# Local doping exponent of the avalanche voltage

The avalanche voltage $BV$ of an abrupt junction falls as the doping $N$ rises. Its steepness at one doping is the local exponent $d\ln BV/d\ln N$. This guide finds it first by a faulty route and then by a sound one. At each **Predict** line, cover what follows and write down your own answer.

## The model

The junction is an abrupt p⁺–n junction with these premises:

- The n side has a uniform density $N$ of fully ionised donors and is thicker than the depletion layer. The voltage drop on the p⁺ side is set to zero.
- The depletion approximation holds. $E$ is the magnitude of the field, $x$ the distance from the junction into the n side, $q$ the elementary charge and $\varepsilon$ the permittivity.
- Electrons and holes have the same ionisation coefficient, given by the Chynoweth law $\alpha(E)=a\,e^{-b/E}$ at the local field. The parameters $a$ and $b$ do not depend on $N$.
- Breakdown occurs when $\int\alpha\,dx=1$ over the depletion layer.

$E_c$ is the peak field at breakdown, and $u=b/E_c$. $BV$ is the whole potential drop across the depletion layer at breakdown, built-in potential included.

Poisson's equation gives $E(x)=E_c-qNx/\varepsilon$. The field reaches zero at $W=\varepsilon E_c/(qN)$, and the area under this triangle is

$$BV=\frac{E_cW}{2}=\frac{\varepsilon E_c^2}{2qN}.$$

**Predict.** The ionisation integral runs over $x$. Which variable makes the integrand simplest?

The field itself does. Since $dx=-(\varepsilon/qN)\,dE$, the breakdown condition becomes

$$\frac{a\varepsilon}{qN}\int_0^{E_c}e^{-b/E}\,dE=1.$$

With $t=b/E$ the integral equals $b\,J(u)$, where

$$J(u)=\int_u^\infty\frac{e^{-t}}{t^2}\,dt .$$

The full breakdown condition is therefore

$$qN=ab\varepsilon\,J(u).$$

One integration by parts gives

$$J(u)=\frac{e^{-u}}{u^2}-2\int_u^\infty\frac{e^{-t}}{t^3}\,dt .$$

The last integral is positive and smaller than $e^{-u}/u^3$. The second term is thus smaller than the first by a factor of at least $u/2$, and for large $u$ the first term leads. Because $b/u^2=E_c^2/b$, the large-$u$ condition is

$$\frac{a\varepsilon}{qN}\,\frac{E_c^2}{b}\,e^{-b/E_c}=1.$$

## A wrong attempt

**This section contains a mistake, and its answer is wrong.**

"For large $u$ the exponential varies much faster with $E_c$ than the prefactor $E_c^2/b$ does. I therefore treat the prefactor as a constant $C$ and take the logarithm:

$$\ln N=\ln\frac{a\varepsilon C}{q}-\frac{b}{E_c}.$$

Differentiating with respect to $\ln E_c$ gives $d\ln N/d\ln E_c=b/E_c=u$, so

$$\frac{d\ln E_c}{d\ln N}=\frac1u .$$

From $BV=\varepsilon E_c^2/(2qN)$ it follows that

$$\frac{d\ln BV}{d\ln N}=\frac2u-1=-\frac{u-2}{u}."$$

**Predict.** This is a claim about a slope. How can you test it without looking for the mistake in the algebra?

## The symptom

Solve the full condition $qN=ab\varepsilon J(u)$ at two dopings and compare the average slope between them with the claimed local slopes.

Take a GaN drift region with the field along the c axis. Its static relative permittivity in that direction is 10.4 at 300 K (compiled value, Ioffe Institute). The Chynoweth parameters are assumed: $a$ = 2 × 10⁶ cm⁻¹ and $b$ = 2 × 10⁷ V/cm. The voltages and exponents below therefore belong to this model. The two ends of the doping range give:

| $N$ (cm⁻³) | $u$ | $E_c$ (V/cm) | $BV$ (V) |
|---|---|---|---|
| 5 × 10¹⁵ | 6.69 | 2.99 × 10⁶ | 5130 |
| 5 × 10¹⁶ | 4.94 | 4.05 × 10⁶ | 944 |

The average field exponent over the range is

$$m=\frac{\ln(E_{c,2}/E_{c,1})}{\ln(N_2/N_1)},$$

where 1 marks the lower doping and 2 the higher. Its value is 0.132.

**Predict.** Between which two numbers must $m$ lie if the local exponent really is $1/u$?

By the mean value theorem, $m$ equals the local exponent at some doping between the two ends. $J$ decreases with $u$, and $N$ is proportional to $J(u)$, so $u$ falls steadily as $N$ rises. If the exponent were $1/u$, it would climb steadily from $1/u_1$ = 0.149 to $1/u_2$ = 0.203. The average would have to lie between these values.

It lies below both. The field rises more slowly with doping than the claim permits anywhere in the range.

The voltage shows the same symptom. Its average exponent is $2m-1$ = −0.735, whereas the claim runs from −0.701 to −0.595. The voltage falls more steeply than any of the claimed slopes.

## The faulty line

**Predict.** Which line of the attempt lets $E_c$ vary in one place and holds it fixed in another?

The faulty line is "I therefore treat the prefactor as a constant $C$". The prefactor $E_c^2/b$ contains the very variable with respect to which the next line differentiates. Its logarithmic derivative is

$$\frac{d\ln(E_c^2/b)}{d\ln E_c}=2,$$

while the exponential contributes

$$\frac{d(-b/E_c)}{d\ln E_c}=\frac{b}{E_c}=u .$$

The attempt drops the 2 beside $u$. The dropped share is $2/u$ of what is kept, which is 30 % at the lower doping and 41 % at the higher one.

## The mended derivation

Take the logarithm of the large-$u$ condition with every factor in place:

$$\ln N=\ln\frac{a\varepsilon}{qb}+2\ln E_c-\frac{b}{E_c}.$$

**Predict.** Differentiate with respect to $\ln E_c$ before reading on.

The first term is constant, the second gives 2 and the third gives $u$. Hence $d\ln N/d\ln E_c=u+2$, and

$$\boxed{\frac{d\ln E_c}{d\ln N}=\frac{1}{u+2}}$$

The voltage follows from $\ln BV=2\ln E_c-\ln N+\text{const}$:

$$\boxed{\frac{d\ln BV}{d\ln N}=\frac{2}{u+2}-1=-\frac{u}{u+2}}$$

Repeat the symptom test. The mended field exponent runs from 0.115 at the lower doping to 0.144 at the higher one, and the average 0.132 lies between them.

### Does the 2 survive in the full integral?

The large-$u$ condition left out part of $J$. That part could also have contributed a constant beside $u$, so it has to be checked.

**Predict.** Start from $qN=ab\varepsilon J(u)$. What is $d\ln N/d\ln E_c$ without any approximation of $J$?

Since $J'(u)=-e^{-u}/u^2$ and $du=-u\,d\ln E_c$,

$$g(u)\equiv\frac{d\ln N}{d\ln E_c}=\frac{e^{-u}}{u\,J(u)} .$$

Repeated integration by parts gives, for large $u$,

$$J(u)=\frac{e^{-u}}{u^2}\left(1-\frac2u+\frac6{u^2}+O(u^{-3})\right).$$

Dividing,

$$g(u)=\frac{u}{1-2/u+6/u^2+O(u^{-3})}=u+2-\frac2u+O(u^{-2}).$$

The omitted part of $J$ first enters at order $1/u$. The constant 2 comes from the prefactor and stands.

This also ranks the two answers. The full voltage exponent is $2/g-1$. The mended exponent differs from it by $4/u^3$ to leading order. The wrong exponent differs from the mended one by

$$\left(\frac2u-1\right)-\left(\frac2{u+2}-1\right)=\frac{4}{u(u+2)},$$

which is of order $1/u^2$. For large $u$ the slip therefore costs one power of $1/u$ in accuracy.

### Why one power law does not fit all dopings

A power law $BV\propto N^{-n}$ has the same exponent at every doping. Here the exponent is $-1+2/(u+2)$, and $u$ falls steadily as $N$ rises.

**Predict.** Does the curve of $\ln BV$ against $\ln N$ become steeper or flatter towards high doping?

It becomes flatter, because $2/(u+2)$ grows as $u$ falls. Towards low doping $u$ grows without bound and the exponent tends to $-1$. No single power law holds over a doping interval to which the large-$u$ result applies.

The model shows what a frozen exponent costs. Keep the mended exponent of the lower doping, −0.770, and extrapolate with it to 5 × 10¹⁶ cm⁻³. The result is 871 V, which is 7.7 % below the 944 V of the full condition.

## The size of the error in the GaN model

**Predict.** Does the slip make the avalanche voltage at the higher doping too large or too small, if you start from the correct value at the lower doping?

Compare the local voltage exponents first. The column "full" uses $2/g-1$.

| $N$ (cm⁻³) | wrong, $-(u-2)/u$ | mended, $-u/(u+2)$ | full |
|---|---|---|---|
| 5 × 10¹⁵ | −0.701 | −0.770 | −0.765 |
| 5 × 10¹⁶ | −0.595 | −0.712 | −0.701 |

The slip shifts the exponent by $4/[u(u+2)]$, which is 0.0687 at the lower doping and 0.117 at the higher one. At both dopings the distance between the mended and full values is less than a fifth of the distance between the wrong and full values.

The local voltage exponent $d\ln BV/d\ln N$ is plotted against the doping $N$ for all three expressions, with $u$ taken from the full condition and with $a$ = 2 × 10⁶ cm⁻¹, $b$ = 2 × 10⁷ V/cm and a relative permittivity of 10.4 held fixed. The mended curve runs just below the full one across the range. The wrong curve lies above both and moves further away from them as the doping rises.

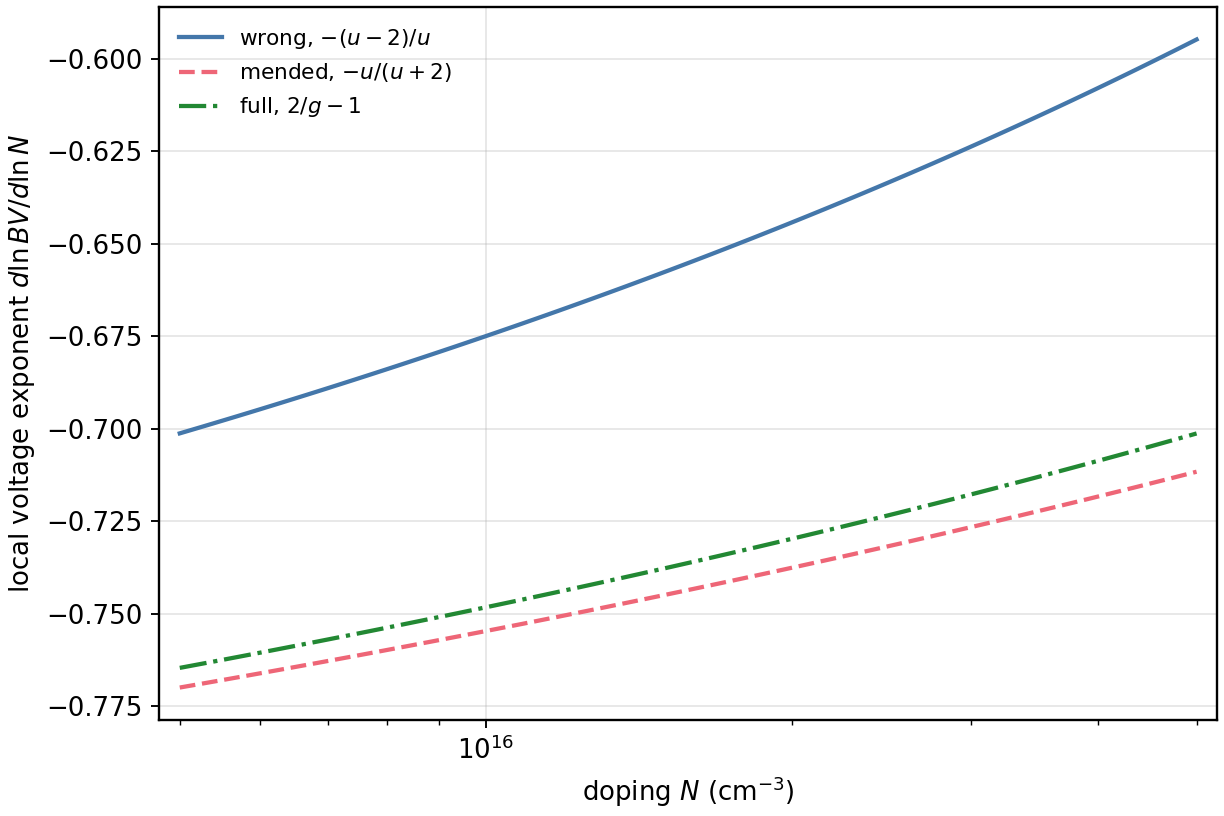

Now carry each law across the range, starting from the same $u_1$. The relation $d\ln E_c=-du/u$ turns the wrong law into $du=-d\ln N$, so

$$u_2^{\text{wrong}}=u_1-\ln\frac{N_2}{N_1}.$$

The mended law becomes $(1+2/u)\,du=-d\ln N$, which integrates to

$$u_2+2\ln u_2=u_1+2\ln u_1-\ln\frac{N_2}{N_1}.$$

With $BV=\varepsilon b^2/(2qNu^2)$ the voltages at 5 × 10¹⁶ cm⁻³ are:

| law | $u_2$ | $BV$ (V) | deviation from full condition |
|---|---|---|---|
| wrong | 4.39 | 1190 | 26 % too high |
| mended | 4.98 | 926 | 1.9 % too low |
| full condition | 4.94 | 944 | – |

The slip makes the voltage too large. Since $1/u$ exceeds $1/(u+2)$, the wrong law lets the peak field grow too fast with doping, and $BV$ contains the square of that field.

## Check yourself

**1. Reading $u$ from a slope.** A curve of $\ln BV$ against $\ln N$ has the local slope $-n$ with $n=3/4$. Which $u$ does the mended law assign to it, and which does the wrong law?

*Answer.* Solving $n=u/(u+2)$ gives $u=2n/(1-n)=6$. Solving $n=(u-2)/u$ gives $u=2/(1-n)=8$. The difference is $2(1-n)/(1-n)=2$ for every $n$ below 1. For a given $E_c$, an estimate $b=uE_c$ made with the wrong law is therefore larger by $2E_c$ than one made with the mended law.

**2. Finding the doping.** At which doping does the GaN model reach $u=6$?

*Answer.* The full condition gives $N=ab\varepsilon J(6)/q$ = 1.22 × 10¹⁶ cm⁻³, which lies inside the range. The exponent $-3/4$ is thus the mended local slope at this doping.

**3. A different prefactor.** Replace the ionisation law by $\alpha=a\,(E/E_0)^p\,e^{-b/E}$ with a constant field $E_0$ and a fixed $p\ge0$. What replaces $u+2$?

*Answer.* For large $u$,

$$\int_0^{E_c}E^p e^{-b/E}\,dE\simeq\frac{E_c^{p+2}}{b}\,e^{-u}.$$

The logarithmic derivative of the right-hand side is $u+p+2$. Hence

$$\frac{d\ln E_c}{d\ln N}=\frac1{u+p+2},\qquad \frac{d\ln BV}{d\ln N}=-\frac{u+p}{u+p+2}.$$

Setting $p=0$ recovers the mended result.